# Melting voltage of a via and its response to changes

## Statement

A connected metal plug of any shape joins two massive pads, which hold its end faces at potentials $0$ and $V>0$ and at absolute temperature $T_0$. Its side walls pass neither current nor heat. Assume a steady state without thermoelectric effects. The local, isotropic electrical and thermal conductivities $\sigma>0$ and $\kappa$ obey the Wiedemann–Franz law $\kappa=L\sigma T$ with constant Lorenz number $L$; $\sigma$ may depend on position and temperature.

The peak temperature, and the voltage at which it reaches the melting temperature $T_m>T_0$, are then

$$T_{\max}^2=T_0^2+\frac{V^2}{4L},\qquad V_m=2\sqrt{L\,(T_m^2-T_0^2)}.\tag{1}$$

For unequal pad temperatures $T_1,T_2<T_m$,

$$V_m=\sqrt{L\,(T_m^2-T_1^2)}+\sqrt{L\,(T_m^2-T_2^2)}.\tag{2}$$

## Question

A model refractory plug has an assumed $T_m$ of 3500 K and an assumed $L=\pi^2k_B^2/(3e^2)$, equal to 2.44 × 10⁻⁸ V²/K². With pads at 300 K, the model melts at 1.09 V. How does $V_m$ respond when one condition changes?

**By reasoning.**

- **Resistivity doubled at fixed $L$.** Joule heating at a given voltage and heat conduction both halve, so $V_m$ stays the same.
- **Shape changed.** Current and heat use the same paths. No dimension enters (1), so $V_m$ again stays the same.
- **Lorenz number raised.** More heat is removed at the same electrical conductivity, so $V_m$ rises, as $\sqrt L$.
- **Melting temperature raised.** The interval $T_m^2-T_0^2$ widens, so $V_m$ rises.
- **Pads warmed.** The interval narrows, so $V_m$ falls. By (2), warming one pad has half the effect of warming both.

The sizes follow to first order from the logarithmic differential of (1):

$$\frac{\delta V_m}{V_m}=\frac12\frac{\delta L}{L}+(1+r)\frac{\delta T_m}{T_m}-r\,\frac{\delta T_0}{T_0},\qquad r=\frac{T_0^2}{T_m^2-T_0^2}.\tag{3}$$

Here $r$ is 0.00740, so a fractional change of $T_0$ has less than a hundredth of the effect of the same fractional change of $T_m$.

Warming both pads lowers $V_m$ twice as much as warming one, however large the rise, as the plot shows for pads starting at 300 K with $L$ fixed and $T_m$ held at 3500 K. As the warmed pads approach $T_m$, $V_m$ falls from 1.09 V to zero, but only to 0.545 V if one pad stays at 300 K. The first-order result (3) follows the small initial slope and misses the steep fall near $T_m$.

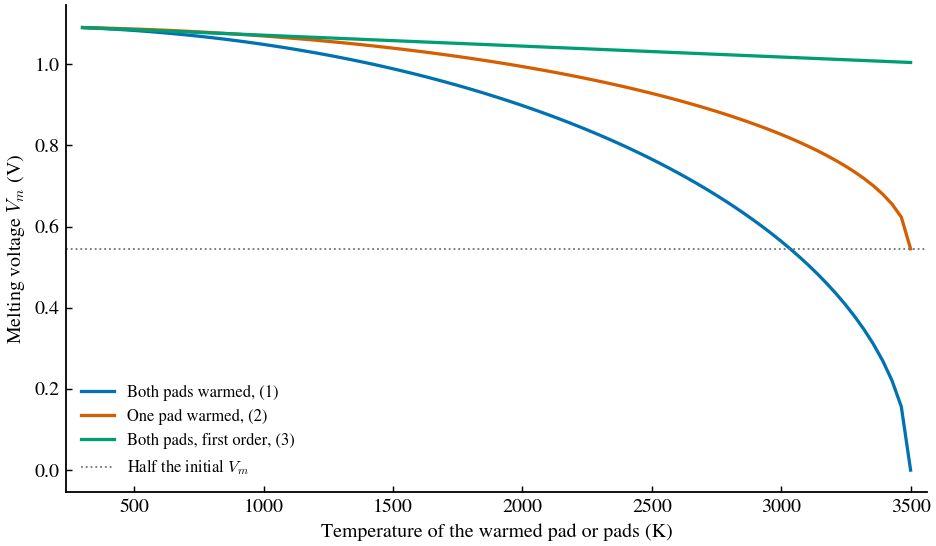

**By calculation.**

| Change | Predicted to first order (%) | From (1) or (2) (%) | New $V_m$ (V) |
|---|---|---|---|
| Resistivity or shape | 0 | 0 | 1.0901 |
| $L$ up 10% | +5 | +4.88 | 1.1433 |
| $T_m$ up 10% | +10.1 | +10.1 | 1.1999 |
| Both pad temperatures up 10% | −0.0740 | −0.0777 | 1.0892 |
| One pad temperature up 10% | −0.0370 | −0.0389 | 1.0897 |

## Proof

With potential $\varphi$, conservation of charge and energy reads

$$\nabla\cdot(\sigma\nabla\varphi)=0,\qquad \nabla\cdot(\kappa\nabla T)+\sigma|\nabla\varphi|^2=0.$$

Hence $u=LT^2+\varphi^2$ satisfies

$$\nabla\cdot(\sigma\nabla u)=2\nabla\cdot(\kappa\nabla T)+2\sigma|\nabla\varphi|^2+2\varphi\,\nabla\cdot(\sigma\nabla\varphi)=0.$$

Choose constants $a,b$ so that $w=u-a-b\varphi$ vanishes on both end faces. Its normal derivative vanishes on the walls. Multiplying $\nabla\cdot(\sigma\nabla w)=0$ by $w$ and integrating by parts gives $\int\sigma|\nabla w|^2\,d^3x=0$, so $w=0$. With $s=\varphi/V$, which covers the range from 0 to 1,

$$T^2=(1-s)\,T_1^2+s\,T_2^2+\frac{V^2}{L}\,s(1-s).\tag{4}$$

For $T_1=T_2=T_0$ the maximum lies at $s=1/2$, which gives (1).

For unequal pads, (4) grows with $V$ at each interior $s$ while the ends stay below $T_m$. Melting therefore begins at an interior vertex $\varphi_*$ of the parabola, which then reads $LT^2=LT_m^2-(\varphi-\varphi_*)^2$. Evaluating this at the two ends gives $\varphi_*$ and $V_m-\varphi_*$ as the two terms of (2).

For a homogeneous cylinder of cross-section $A$ and length $\ell$, integrating the current magnitude $I=A\sigma\,d\varphi/dz$ along the axis gives the melting current

$$I_m=\frac{A}{\ell}\int_0^{V_m}\sigma\big(T(\varphi)\big)\,d\varphi .$$

By (4) the integral contains no dimension of the plug. Halving the diameter thus divides $I_m$ by 4, and doubling the length or the resistivity divides it by 2, at unchanged $V_m$.